EFFECTIVE MASS OF A DISORDERED s-ORBITAL NETWORK

Result

Give each metal site of a network one s orbital, and modulate the uniform combination of these orbitals by a plane wave. The energy of this state has the effective mass

    m* = 3ħ² / (z⟨tR²⟩)

Here z is the mean number of metal neighbours, t > 0 is the hopping strength, R is the bond length, and ⟨…⟩ averages over bonds. If two balance conditions hold at every site, m* is also the mass of the exact lowest band. A model with two sites per cell shows both the agreement and the effect of lost balance.

Premises and conventions

• A cell with N metal sites is repeated periodically. N is finite and may be large.
• The orbitals |i⟩ are orthonormal and share the on-site energy ε.
• The matrix element between neighbours is −t_ij, with t_ij = t_ji > 0. Oxygen enters through this effective hopping.
• R_ij points from site i to its neighbour j. Each bond is counted once in each direction, so a cell has Nz directed bonds.
• The network is connected and isotropic in the sense ⟨t R_α R_β⟩ = δ_αβ ⟨tR²⟩/3, where α and β label Cartesian components and δ_αβ is the Kronecker symbol.

Derivation

The modulated state |k⟩ has amplitude exp(ik·r_i)/√N on site i, and likewise on every repeat of it. Its energy per normalised state is

    E(k) = ε − (1/N) Σ t_ij exp(ik·R_ij) = ε − z⟨t cos(k·R)⟩

The sum runs over directed bonds. The sine parts cancel because each bond appears with R and with −R. Expanding the cosine to second order gives

    E(k) = ε − z⟨t⟩ + (z/2)⟨t(k·R)²⟩ + …

Isotropy turns the last average into k²⟨tR²⟩/3, so the quadratic term is z⟨tR²⟩k²/6. Equating it to ħ²k²/(2m*) gives the result.

When m* is the exact band mass

Acting with H on |k⟩ multiplies the amplitude on site i by

    ε − s_i − ik·F_i + O(k²),   s_i = Σ_j t_ij,   F_i = Σ_j t_ij R_ij

Condition 1: s_i is the same at all sites. The uniform state is then an eigenstate at k = 0. Its amplitudes are all positive, the hoppings are positive and the network is connected, so by the Perron–Frobenius theorem it is the non-degenerate lowest state.

Condition 2: F_i = 0 at all sites. The part of H|k⟩ orthogonal to |k⟩ is then of order k². The gap to the other states at the same k stays finite near k = 0, so mixing changes the energy only at order k⁴. The curvature at k = 0, and with it m*, is exact.

If condition 1 holds without condition 2, the variational principle still puts the exact lowest energy at or below E(k), with equality at k = 0. The exact inverse mass in any direction is therefore at most 1/m*.

The two-site model

With one site per cell there is one state at each k, so the plane wave is automatically an eigenstate. Two sites per cell allow mixing.

Place sites A and B on a hexagonal close-packed arrangement with lattice constants a and c. Each site has twelve neighbours:

• six in its own layer, at distance a, with hopping t₁;
• three in the layer above and three in the layer below, at distance R₂ = √(a²/3 + c²/4), with mean hopping t₂.

Let bonds from A upwards have hopping t₂(1+δ) and bonds from A downwards t₂(1−δ), with 0 ≤ δ < 1. Seen from B, the strong bonds point down. Both sites have s = 6t₁ + 6t₂, so condition 1 holds for every δ. The in-plane parts of F cancel by threefold symmetry. Along the c axis, F_A = 3t₂δc and F_B = −3t₂δc, so condition 2 holds for δ = 0.

Split k into an in-plane vector p and a component q along the c axis, and set ε = 0. With a₁, a₂, a₃ the three in-plane bond vectors up to sign, define

    S(p) = 2[cos(p·a₁) + cos(p·a₂) + cos(p·a₃)]

The 2×2 Hamiltonian has −t₁S on the diagonal. Its off-diagonal element has magnitude 2t₂√(3+S) √(cos²(qc/2) + δ² sin²(qc/2)). The lower band is

    E₋ = −t₁S − 2t₂ √(3+S) √(cos²(qc/2) + δ² sin²(qc/2))

To second order,

    E₋ = −6t₁ − 6t₂ + ½(3t₁+t₂)a²p² + ¾t₂(1−δ²)c²q²

For δ = 0 the band is isotropic at this order if

    t₁/t₂ = c²/(2a²) − 1/3

With this ratio, which is kept from here on, the exact mass of the balanced model is

    m = 2ħ²/(3t₂c²)

Comparison with the general statement

Summing over the twelve bonds of a site gives

    z⟨tR²⟩ = 6t₁a² + 6t₂R₂² = (9/2)t₂c²

Inserting this in m* = 3ħ²/(z⟨tR²⟩) returns 2ħ²/(3t₂c²), which is the mass from the diagonalisation.

Numbers

The lattice constants are compiled room-temperature values for wurtzite ZnO, a = 3.25 Å and c = 5.207 Å (arXiv:1206.3780). The hopping t₂ = 0.8 eV is assumed, and t₁ follows from the isotropy condition.

    Bonds            Number   Length (Å)           Hopping (eV)
    within layer     6        3.25                 0.760
    between layers   6        3.21                 0.8

The longer bonds carry the weaker hopping. The bond average is ⟨tR²⟩ = 8.13 eV Å². The general formula gives m* = 0.234 mₑ, and the band curvature gives 0.234 mₑ.

The balanced model reproduces the compiled electron mass of wurtzite ZnO, 0.24 mₑ (Karazhanov 2005), if t₂ is set to 0.781 eV instead.

For a model network of amorphous ZnO, take twelve Zn neighbours at 3.2 Å in isotropic directions and a mean hopping equal to the assumed t₂. All lengths are equal, so ⟨tR²⟩ = ⟨t⟩R², and the formula gives m* = 0.233 mₑ. This is the exact band mass of the network if both balance conditions hold.

What lost balance does

For δ > 0 the average ⟨t R_α R_β⟩ is unchanged, because the three strong and the three weak bonds of a site give the same sum of R_α R_β, and their mean hopping stays t₂. The plane-wave mass therefore stays at m*. The exact mass stays at m* within the layers, but along the c axis it becomes

    m_c = m*/(1−δ²)

Perturbation theory shows where the factor comes from. The unbalanced vectors F couple the uniform state to the state with opposite signs on A and B. The coupling has magnitude 3t₂δc|q|, and the gap at k = 0 is 12t₂. The energy falls by

    (3t₂δcq)²/(12t₂) = ¾t₂δ²c²q²

which is the δ² term of the exact band. For an assumed δ = 0.2, m_c = 0.244 mₑ, larger than m* by the factor 1.04.

The wavevector component q along the c axis runs from 0 to π/c in the plot, with p = 0 and t₂ = 0.8 eV held fixed. The plane-wave energy is the same for every δ and coincides with the exact lower band for δ = 0. For δ = 0.2 and δ = 0.5 the exact band starts from the same minimum but rises more slowly, and it falls further below the plane-wave energy as q grows.

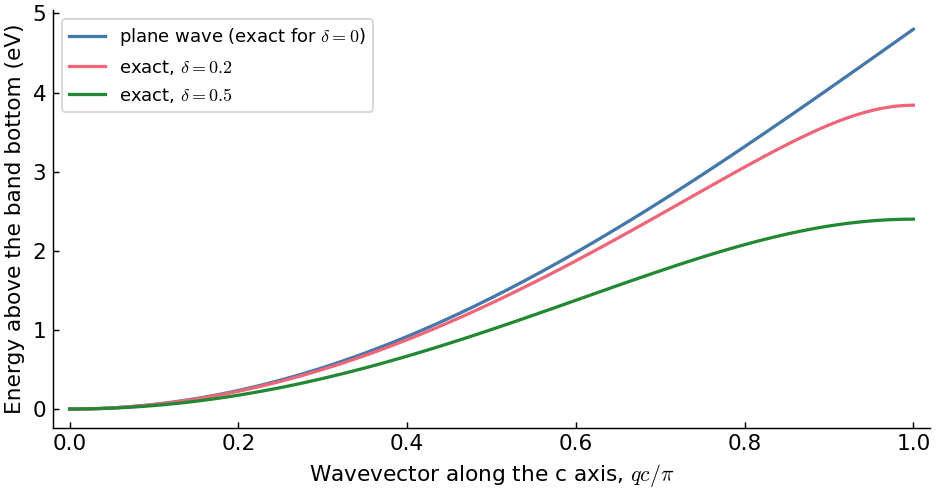

The mean neighbour number and the isotropic bond average thus fix the plane-wave mass, and balance at each site makes that mass exact.